\section{Kikuchi--Barker coefficients of the cluster variation method}

\subsection{Definitions and result}

Let $\Lambda$ be a periodic lattice of $N$ sites, at least four conventional cells long in each direction, with an occupation variable $\sigma_i=\pm1$ on each site and a probability distribution $p(\sigma)$. In a model perovskite $A(B,B')\mathrm{O}_3$ the sites are the $B$ sites, which form a simple cubic (sc) lattice, and the two values denote $B$ and $B'$. A cluster $c$ is a nonempty set of $|c|$ sites. Its marginal distribution $p_c$ defines the entropy
\begin{equation}
S_c=-k_B\sum_{\{\sigma_i:\,i\in c\}}p_c\ln p_c ,
\end{equation}
and the total entropy is $S=S_\Lambda$.

Choose a set of maximal clusters that covers the lattice and is invariant under its symmetries, and let $\mathcal F$ be the family of all their nonempty subsets. The cluster approximation to $S$ is
\begin{equation}
S_{\mathcal F}=\sum_{d\in\mathcal F}a_dS_d ,\qquad
\sum_{d\in\mathcal F,\;d\supseteq c}a_d=1\quad\mbox{for every }c\in\mathcal F .
\label{eq:kb-rule}
\end{equation}
The sum rule gives $a_c=1$ for a maximal cluster and fixes every other $a_c$ from the coefficients of larger clusters. It therefore has a unique solution, which has the symmetry of the lattice.

Clusters related by a lattice symmetry form a type $t$. Let $m_t$ be their number per site, $a_t$ their common coefficient and $S_t$ their mean entropy. The mean allows for states of lower symmetry: in rock-salt order of the $B$ sites, $S_{\rm point}$ is the average over the two sublattices. Then $S_{\mathcal F}/N=\sum_t\gamma_tS_t$ with $\gamma_t=m_ta_t$.

The maximal clusters are the elementary cube for sc, the elementary square for the square lattice, and the nearest-neighbour tetrahedron for fcc. For bcc they are the tetrahedra with four first-neighbour bonds (pair1) and two second-neighbour bonds (pair2); each face (tri) has two bonds of the first kind and one of the second. The results to be derived are
\begin{align}
\mbox{sc:}\quad S_{\mathcal F}/N&=S_{\rm cube}-3S_{\rm sq}+3S_{\rm pair}-S_{\rm point},\label{eq:kb-sc}\\
\mbox{square:}\quad S_{\mathcal F}/N&=S_{\rm sq}-2S_{\rm pair}+S_{\rm point},\label{eq:kb-sq}\\
\mbox{fcc:}\quad S_{\mathcal F}/N&=2S_{\rm tet}-6S_{\rm pair}+5S_{\rm point},\label{eq:kb-fcc}\\
\mbox{bcc:}\quad S_{\mathcal F}/N&=6S_{\rm tet}-12S_{\rm tri}+3S_{\rm pair2}+4S_{\rm pair1}-S_{\rm point}.\label{eq:kb-bcc}
\end{align}

Both derivations use the following counts, in which $m_t$ is the number of clusters meeting at a site divided by the number of sites in the cluster, and $m_{\rm point}=1$.
\begin{center}
\begin{tabular}{llll}
lattice & types & number at a site & $m_t$\\
\hline
sc & cube, sq, pair & 8, 12, 6 & 1, 3, 3\\
square & sq, pair & 4, 4 & 1, 2\\
fcc & tet, pair & 8, 12 & 2, 6\\
bcc & tet, tri, pair1, pair2 & 24, 36, 8, 6 & 6, 12, 4, 3
\end{tabular}
\end{center}
For bcc, the 14 first and second neighbours of a site are the vertices of a rhombic dodecahedron. Cutting its 12 faces along their short diagonals gives 24 triangles and 36 edges, which with the central site span the tetrahedra and triangles of the table.

\subsection{First derivation: M\"obius inversion of the entropy}

For $c\subseteq e$, a set $d$ between them is a choice among the $n=|e|-|c|$ additional sites. The binomial theorem gives
\begin{equation}
\sum_{c\subseteq d\subseteq e}(-1)^{|d|-|c|}
=\sum_{c\subseteq d\subseteq e}(-1)^{|e|-|d|}
=\sum_{k=0}^{n}{n\choose k}(-1)^k=\delta_{ce}.
\label{eq:kb-mu}
\end{equation}
Define the entropy cumulants by
\begin{equation}
\tilde S_e=\sum_{d\subseteq e}(-1)^{|e|-|d|}S_d ,
\label{eq:kb-cum}
\end{equation}
so that $\tilde S_i=S_i$ and $\tilde S_{ij}=S_{ij}-S_i-S_j$. Exchanging the order of summation and using Eq.~\eqref{eq:kb-mu} inverts this relation:
\begin{equation}
\sum_{e\subseteq c}\tilde S_e
=\sum_{d\subseteq c}S_d\sum_{d\subseteq e\subseteq c}(-1)^{|e|-|d|}=S_c .
\label{eq:kb-inv}
\end{equation}
For $c=\Lambda$ this expresses $S$ as the sum of all cumulants. Now drop the cumulants of clusters outside $\mathcal F$. Every subcluster of a member of $\mathcal F$ belongs to $\mathcal F$, so inserting Eq.~\eqref{eq:kb-cum} gives
\begin{equation}
S_{\mathcal F}=\sum_{e\in\mathcal F}\tilde S_e=\sum_{d\in\mathcal F}a_dS_d ,\qquad
a_d=\sum_{e\in\mathcal F,\;e\supseteq d}(-1)^{|e|-|d|}.
\label{eq:kb-a}
\end{equation}
A second use of Eq.~\eqref{eq:kb-mu} yields the sum rule: for $c\in\mathcal F$,
\begin{equation}
\sum_{d\in\mathcal F,\;d\supseteq c}a_d
=\sum_{e\in\mathcal F,\;e\supseteq c}\;\sum_{c\subseteq d\subseteq e}(-1)^{|e|-|d|}=1 .
\end{equation}

Suppose that $d$ is neither maximal nor an intersection of maximal clusters. Then some site $i\notin d$ lies in every maximal cluster containing $d$. Adding or removing $i$ pairs off the clusters $e$ in the sum for $a_d$ with opposite signs, so $a_d=0$. This removes, for example, the face diagonals, body diagonals and triangles of the cube, and the triangles of the fcc tetrahedron. The types in the table and the point remain.

Let $n_{st}$ be the number of clusters of type $s$ inside one of type $t$. Summing the sum rule over all $Nm_s$ clusters of type $s$ counts each cluster of type $t$ a total of $n_{st}$ times, whence
\begin{equation}
\sum_t n_{st}\gamma_t=m_s .
\label{eq:kb-lin}
\end{equation}
A cube contains 6 squares, 12 pairs and 8 points, and a square contains 4 pairs and 4 points. For the $B$ sites, Eq.~\eqref{eq:kb-lin} thus reads
\begin{equation}
\begin{aligned}
\gamma_{\rm cube}&=1,\\
6\gamma_{\rm cube}+\gamma_{\rm sq}&=3,\\
12\gamma_{\rm cube}+4\gamma_{\rm sq}+\gamma_{\rm pair}&=3,\\
8\gamma_{\rm cube}+4\gamma_{\rm sq}+2\gamma_{\rm pair}+\gamma_{\rm point}&=1 .
\end{aligned}
\end{equation}
The solution $(1,-3,3,-1)$ is Eq.~\eqref{eq:kb-sc}. The same elimination on the other lattices gives
\begin{equation}
\begin{aligned}
\mbox{square:}\quad&\gamma_{\rm sq}=1,\quad\gamma_{\rm pair}=2-4=-2,\\
&\gamma_{\rm point}=1-4+4=1;\\
\mbox{fcc:}\quad&\gamma_{\rm tet}=2,\quad\gamma_{\rm pair}=6-12=-6,\\
&\gamma_{\rm point}=1-8+12=5;\\
\mbox{bcc:}\quad&\gamma_{\rm tet}=6,\quad\gamma_{\rm tri}=12-24=-12,\\
&\gamma_{\rm pair1}=4-24+24=4,\quad\gamma_{\rm pair2}=3-12+12=3,\\
&\gamma_{\rm point}=1-24+36-8-6=-1 ,
\end{aligned}
\end{equation}
which are Eqs.~\eqref{eq:kb-sq}--\eqref{eq:kb-bcc}.

\subsection{Second derivation: matching about the random state}

The products $\sigma_c=\prod_{i\in c}\sigma_i$, together with the constant 1, form an orthonormal basis under the uniform average over configurations. Any distribution is therefore specified by its correlations $\xi_c=\langle\sigma_c\rangle$. Mixing it with the uniform distribution gives
\begin{equation}
p^{(\lambda)}=2^{-N}\Bigl(1+\lambda\sum_c\xi_c\sigma_c\Bigr),\qquad 0\le\lambda\le1 .
\end{equation}
Summing over a site removes every product that contains it, so the marginals are
\begin{equation}
p^{(\lambda)}_d=2^{-|d|}(1+\lambda u_d),\qquad u_d=\sum_{c\subseteq d}\xi_c\sigma_c .
\end{equation}
The uniform averages of $u_d$ and $u_d^2$ are $0$ and $\sum_{c\subseteq d}\xi_c^2$. With $(1+x)\ln(1+x)=x+x^2/2+O(x^3)$ it follows that
\begin{equation}
\frac{S_d}{k_B}=|d|\ln2-\frac{\lambda^2}{2}\sum_{c\subseteq d}\xi_c^2+O(\lambda^3),
\label{eq:kb-exp}
\end{equation}
which includes the case $d=\Lambda$.

Postulate the form $S_{\mathcal F}=\sum_{d\in\mathcal F}a_dS_d$ with unknown coefficients independent of the state. Let $w_c$ be the sum of $a_d$ over the members of $\mathcal F$ that contain $c$; it is zero for $c\notin\mathcal F$. Equation~\eqref{eq:kb-exp} gives
\begin{equation}
\frac{S_{\mathcal F}-S}{k_B}=\ln2\sum_i\bigl(w_{\{i\}}-1\bigr)
-\frac{\lambda^2}{2}\sum_c(w_c-1)\,\xi_c^2+O(\lambda^3).
\label{eq:kb-diff}
\end{equation}
Require the $\lambda^2$ term to vanish for every distribution whose nonzero correlations belong to $\mathcal F$. A single nonzero $\xi_c$ with $|\xi_c|\le1$ defines such a distribution, so $w_c=1$ for each $c\in\mathcal F$. This condition is also sufficient, and it is the sum rule of Eq.~\eqref{eq:kb-rule}. Applied to single sites, it makes the $\ln2$ term vanish as well.

The solution can be read from the geometry. The cubes, the squares and the bcc tetrahedra each fill a space of dimension $D$ with convex cells that meet face to face. Count their faces, edges and vertices as cells too, and assign
\begin{equation}
a_d=(-1)^{D-k}\quad\mbox{if $d$ is the vertex set of a $k$-dimensional cell},
\label{eq:kb-sign}
\end{equation}
with $a_d=0$ otherwise. A nonempty intersection of cells is a cell, so the cells containing a cluster $c\in\mathcal F$ are those containing the smallest cell around $c$. It suffices to verify $w_c=1$ for cells.

For $D=3$, a solid cell has $w=1$. A face lies in two solids and has $w=2-1$. An edge is surrounded by $n$ solids alternating with $n$ faces and has $w=n-n+1$. At a vertex, the $n_3$ solids, $n_2$ faces and $n_1$ edges cut a small sphere into a map with $n_3$ regions, $n_2$ arcs and $n_1$ nodes. Euler's polyhedron theorem gives
\begin{equation}
w=(n_3-n_2+n_1)-1=2-1=1 .
\end{equation}
For the square lattice, a square, a bond and a site have $w=1$, $2-1$ and $4-4+1$. By uniqueness, Eq.~\eqref{eq:kb-sign} is the solution in all three cases. Multiplying these signs by $m_t$ gives Eqs.~\eqref{eq:kb-sc}, \eqref{eq:kb-sq} and \eqref{eq:kb-bcc}.

The fcc tetrahedra leave octahedral gaps and share bonds, but no faces. Assign $+1$ to each tetrahedron and $-1$ to each bond. A tetrahedron or triangle then has $w=1$, and a bond has $w=2-1$. A site receives $8-12=-4$, so it needs $a_{\rm point}=5$. Multiplying by $m_t$ gives Eq.~\eqref{eq:kb-fcc}.

\subsection{What each route assumes}

\paragraph{M\"obius route.}
Equations~\eqref{eq:kb-mu}--\eqref{eq:kb-inv} are identities for any distribution on a finite lattice, with any number of species and any degree of order. The route takes $\mathcal F$ to be closed under passing to subclusters, and it assumes that the remainder
\begin{equation}
S-S_{\mathcal F}=\sum_{c\notin\mathcal F}\tilde S_c
\end{equation}
may be dropped. The linear form of $S_{\mathcal F}$ is a consequence of this truncation.

The remainder per site can vanish while individual cumulants do not. Take a model $B$-site state, with $N\to\infty$, in which the rows along one cube axis are independent stationary Markov chains with $\langle\sigma_i\rangle=0$ and nearest-neighbour correlation $\xi$. A bond along a row has entropy $k_B[2\ln2-g(\xi)]$, where
\begin{equation}
g(x)=\frac{(1+x)\ln(1+x)+(1-x)\ln(1-x)}{2}.
\end{equation}
Averaged over orientations, a cube, a square and a pair contain $4$, $4/3$ and $1/3$ such bonds. Equation~\eqref{eq:kb-sc} gives
\begin{equation}
\frac{S_{\mathcal F}}{Nk_B}=(8-12+6-1)\ln2-(4-4+1)\,g(\xi)=\ln2-g(\xi).
\end{equation}
This is the conditional entropy of a site given its predecessor, and hence equals $S/(Nk_B)$ by the chain rule. Yet two sites two steps apart in a row have correlation $\xi^2$ and cumulant $-k_Bg(\xi^2)$, and three consecutive sites have cumulant $+k_Bg(\xi^2)$. Both clusters lie outside $\mathcal F$, and their contributions cancel. For an assumed $\xi=-0.5$, which favours alternation of $B$ and $B'$, the model has an entropy per site of $0.562\,k_B$, and each of these cumulants has magnitude $0.0316\,k_B$.

The correlation $\xi$ runs in the figure from nearly perfect alternation to nearly uniform rows, with the entropy per site, $k_B[\ln2-g(\xi)]$, plotted beside the two dropped cumulants $\pm k_Bg(\xi^2)$. The cumulants are small near the random state, but as $|\xi|\to1$ they approach $\pm k_B\ln2$ while the entropy per site falls to zero. The cube approximation is thus exact for this model even where individual dropped terms exceed the entropy per site itself.

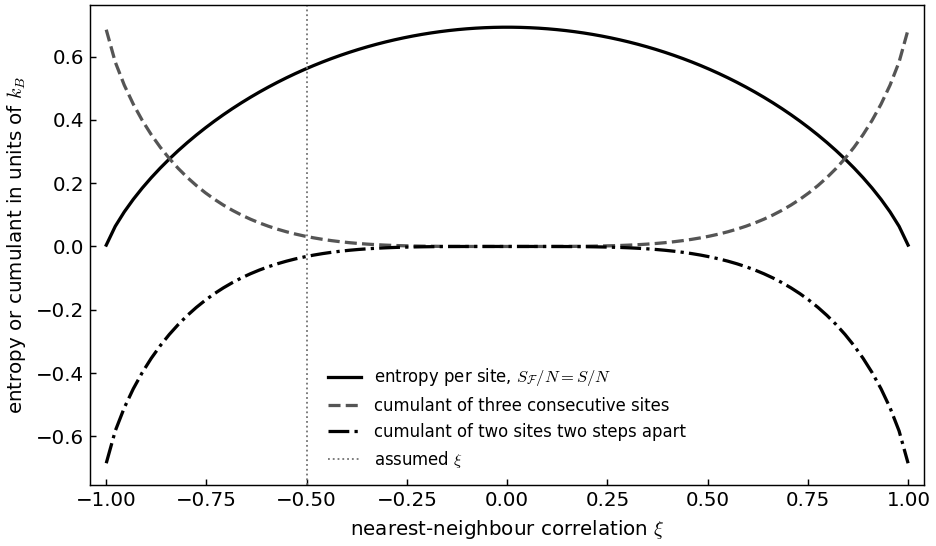

\paragraph{Matching route.}
This route assumes the linear form with state-independent coefficients from the start. It uses two species and expands at fixed $N$ about the equiatomic random state; Eq.~\eqref{eq:kb-sign} further requires maximal clusters that fill space face to face. It makes no assumption about cumulants, and it supplies the error to order $\lambda^2$ along the mixture $p^{(\lambda)}$. With the sum rule, Eq.~\eqref{eq:kb-diff} becomes
\begin{equation}
S_{\mathcal F}-S=\frac{k_B\lambda^2}{2}\sum_{c\notin\mathcal F}\xi_c^2+O(\lambda^3).
\label{eq:kb-err}
\end{equation}
Use of the same coefficients in an ordered state rests on their postulated independence of the state.

\paragraph{Both routes.}
Neither route uses a Hamiltonian, so the coefficients are fixed by the lattice and the maximal clusters. Neither makes $S_{\mathcal F}$ a bound on $S$. By Eq.~\eqref{eq:kb-err}, $S_{\mathcal F}>S$ at small $\lambda>0$ if some correlation outside $\mathcal F$ is nonzero. In an equal mixture of the two perfect rock-salt arrangements of $B$ and $B'$, every cluster has entropy $k_B\ln2$, and Eq.~\eqref{eq:kb-sc} gives
\begin{equation}
S_{\mathcal F}=(1-3+3-1)\,Nk_B\ln2=0<S=k_B\ln2 .
\end{equation}
The error of the cube approximation thus takes both signs.